# AC Stark phase on an idle neighbour during a π pulse

Two electron spins in a silicon MOS double dot share one microwave drive. A square pulse flips the target spin while the neighbour is meant to idle. How much phase does the neighbour pick up, and how likely is it to flip?

## Premises and conventions

1. The spins do not interact during the pulse, and decoherence is left out.
2. The drive has angular frequency $\omega$, resonant with the target, and constant amplitude for a time $T$. Both spins feel the same drive strength.
3. The neighbour has angular frequency $\omega_0$ and detuning $D=\omega_0-\omega\neq 0$.
4. $W$ is the resonant Rabi rate in angular units, so a π pulse on the target has $WT=\pi$.
5. $|0\rangle$ and $|1\rangle$ are the eigenstates of $\sigma_z$ with eigenvalues $+1$ and $-1$. Phases are taken modulo $2\pi$.

The neighbour's laboratory Hamiltonian is

$$H_{\rm lab}=\frac{\hbar\omega_0}{2}\sigma_z+\hbar W\cos(\omega t)\,\sigma_x .$$

## Step 1: Make the Hamiltonian constant

**Predict:** which frame removes the oscillation at $\omega$?

Use the frame of the drive, $\psi_{\rm rot}=R\,\psi_{\rm lab}$ with $R=e^{i\omega t\sigma_z/2}$. The time derivative of $R$ contributes $-\hbar\omega\sigma_z/2$, and

$$R\,\sigma_xR^\dagger=\sigma_x\cos\omega t-\sigma_y\sin\omega t .$$

Multiplying by $\hbar W\cos\omega t$ gives

$$\frac{\hbar W}{2}\left[\sigma_x+\sigma_x\cos2\omega t-\sigma_y\sin2\omega t\right].$$

As a further premise, adopt the rotating-wave approximation: drop the terms at $2\omega$. Then

$$H=\frac{\hbar}{2}\left(D\sigma_z+W\sigma_x\right).$$

For the target, $D=0$ and the rotation angle is $WT$, in agreement with convention 4.

## Step 2: Evolve through the pulse

**Predict:** what is the square of $D\sigma_z+W\sigma_x$?

The cross terms cancel because $\sigma_z\sigma_x+\sigma_x\sigma_z=0$. The square is therefore $\Omega^2$ times the identity, with

$$\Omega=\sqrt{D^2+W^2}.$$

Splitting the exponential series into even and odd powers gives, with $\theta=\Omega T/2$,

$$U=e^{-iHT/\hbar}=\cos\theta-i\sin\theta\,\frac{D\sigma_z+W\sigma_x}{\Omega}.$$

The flip probability follows from the off-diagonal element:

$$p=|\langle1|U|0\rangle|^2=\frac{W^2}{\Omega^2}\sin^2\theta\le\frac{W^2}{\Omega^2}<\frac{W^2}{D^2}.$$

## Step 3: Remove the phase the neighbour would have gained anyway

An undriven neighbour also precesses in the drive's frame, at rate $D$. To isolate the extra phase, pass to the neighbour's own frame:

$$V=e^{iDT\sigma_z/2}\,U .$$

Without a drive, $V$ would be the identity. The added factor is diagonal and has unit-modulus entries, so it leaves $p$ unchanged.

Since $V$ is unitary with determinant 1, $V_{11}=V_{00}^*$. Define the extra phase of $|1\rangle$ relative to $|0\rangle$ as

$$\varphi=\arg V_{11}-\arg V_{00}=-2\arg V_{00}.$$

**Pause:** $V$ also has off-diagonal elements. Does $\varphi$ still describe what happens to a superposition?

Take $(|0\rangle+e^{i\alpha}|1\rangle)/\sqrt2$, whose density matrix has $\rho_{00}=\rho_{11}=1/2$ and $\rho_{10}=e^{i\alpha}/2$. After the pulse,

$$\rho'_{10}=\tfrac12\left[V_{11}V_{00}^*e^{i\alpha}+V_{10}V_{01}^*e^{-i\alpha}+V_{10}V_{00}^*+V_{11}V_{01}^*\right].$$

The last two terms sum to zero because the rows of a unitary matrix are orthogonal. The first term has modulus $(1-p)/2$ and phase $\alpha+\varphi$; the second has modulus $p/2$. For $p<1/2$ the azimuth thus advances by $\varphi$, to within $\arcsin[p/(1-p)]$. This uncertainty is at most of order $W^2/D^2$.

## Step 4: Extract the phase

Take $D>0$ first, and set $\epsilon=W/D$ and $\eta=1-D/\Omega$. From Step 2,

$$U_{00}=\cos\theta-i(1-\eta)\sin\theta=e^{-i\theta}\left[1+i\eta\sin\theta\,e^{i\theta}\right].$$

Multiplying by $e^{iDT/2}$ gives

$$V_{00}=e^{-i(\Omega-D)T/2}\left[1+i\eta\sin\theta\,e^{i\theta}\right].$$

If $\delta$ is the argument of the square bracket, then

$$\varphi=(\Omega-D)T-2\delta .$$

**Predict:** to what power of $\epsilon$ does each part begin?

For the first part, use $\Omega^2-D^2=W^2$ and $T=\pi/W$:

$$(\Omega-D)T=\frac{W^2T}{\Omega+D}=\frac{\pi W}{\Omega+D}=\frac{\pi\epsilon}{1+\sqrt{1+\epsilon^2}} .$$

This begins as $\pi\epsilon/2$. Its shortfall from that value is

$$\frac{\pi\epsilon}{2}\,\frac{\sqrt{1+\epsilon^2}-1}{\sqrt{1+\epsilon^2}+1}\le\frac{\pi\epsilon^3}{8},$$

because the numerator is at most $\epsilon^2/2$ and the denominator is at least 2.

For the second part, the bracket differs from 1 by a complex number of modulus at most $\eta<1$. Hence $|\delta|\le\arcsin\eta\le\pi\eta/2$. Also $\eta=1-(1+\epsilon^2)^{-1/2}\le\epsilon^2/2$, so $|2\delta|\le\pi\epsilon^2/2$.

Together,

$$\left|\varphi-\frac{\pi\epsilon}{2}\right|\le\frac{\pi\epsilon^2}{2}+\frac{\pi\epsilon^3}{8}.$$

**What if $D$ is negative?** Changing the sign of $D$ replaces $V_{00}$ by its complex conjugate, so $\varphi$ changes sign. For $|D|\gg W$,

$$\boxed{\;\varphi\simeq\frac{\pi W}{2D},\qquad |\varphi|\simeq\frac{\pi W}{2|D|},\qquad p<\frac{W^2}{D^2}\;}$$

## Step 5: Read the result

**Predict:** the drive amplitude is halved and the pulse is lengthened to remain a π pulse. What happens to the phase?

To leading order the precession rate shifts by $W^2/(2D)$. Halving $W$ divides this shift by four but doubles $T$, so the phase is halved. The bound on the flip probability is divided by four.

**A second check:** the phase is first order in $W/|D|$ and the flip probability second order. Does the phase therefore cause an error probability of first order?

No. A rotation by $\varphi$ about $z$ takes $(|0\rangle+|1\rangle)/\sqrt2$ to the orthogonal state $(|0\rangle-|1\rangle)/\sqrt2$ with probability

$$\sin^2\frac{\varphi}{2}\simeq\frac{\pi^2W^2}{16D^2}.$$

The linear scaling belongs to the angle; the probability it produces is quadratic.

## Numerical illustration: a MOS pair

Let the given Rabi frequency be $W/2\pi=$ 0.5 MHz and the given spacing $D/2\pi=$ 15 MHz, with the neighbour at the higher frequency. The ratio is $D/W=$ 30, and the π pulse lasts $T=\pi/W=$ 1 μs.

**Predict the phase before reading on.**

| Quantity | Value |
|---|---|
| Leading phase $\pi W/(2D)$ | 0.05236 rad, or 3 degrees |
| Phase $\varphi$ from the full matrix $V$ | 0.05232 rad |
| Upper bound $W^2/D^2$ on the flip probability | 0.00111 |
| Flip probability $p$ for this pulse | 7.60 × 10⁻⁷ |
| Error probability $\sin^2(\varphi/2)$ of the $z$ rotation | 6.84 × 10⁻⁴ |

**Why is $p$ so far below its bound?** Here $D/W$ is an even integer, so $DT/2=(\pi/2)(D/W)$ is a multiple of $\pi$, where the sine vanishes. What remains in $\sin\theta$ is the small angle $(\Omega-D)T/2\simeq\varphi/2$, giving

$$p\simeq\frac{W^2}{D^2}\,\frac{\varphi^2}{4}.$$

The neighbour ends the pulse with almost no change in its populations, yet its superpositions have turned by about $\pi W/(2D)$.

The extra phase $\varphi$ from the full matrix $V$ is plotted against the spacing $D/2\pi$, together with its leading form $\pi W/(2D)$, for a π pulse at the fixed Rabi frequency $W/2\pi=$ 0.5 MHz. At small spacings the full phase swings to either side of the leading form; as the spacing grows, the swings shrink and the two curves draw together.

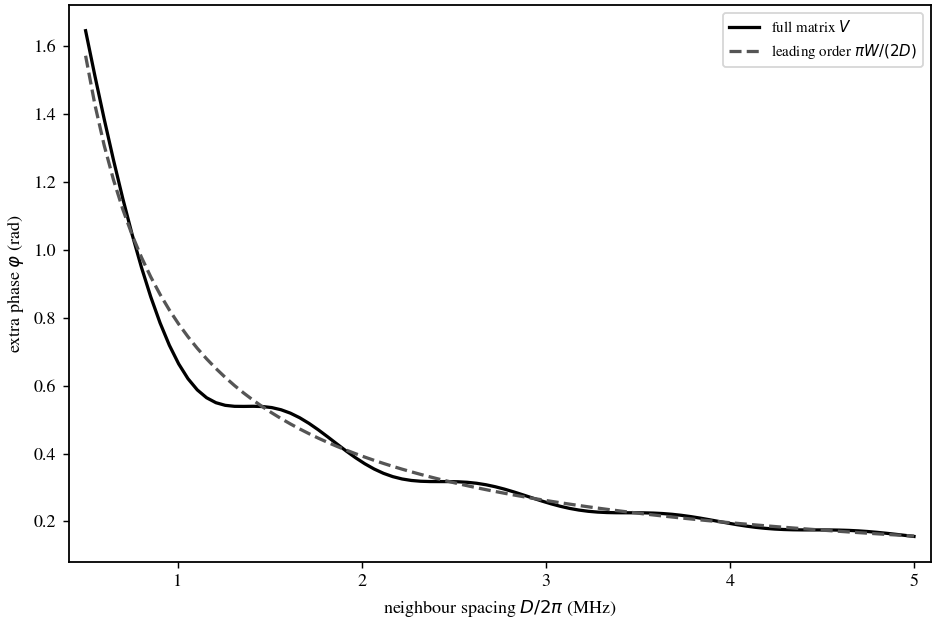

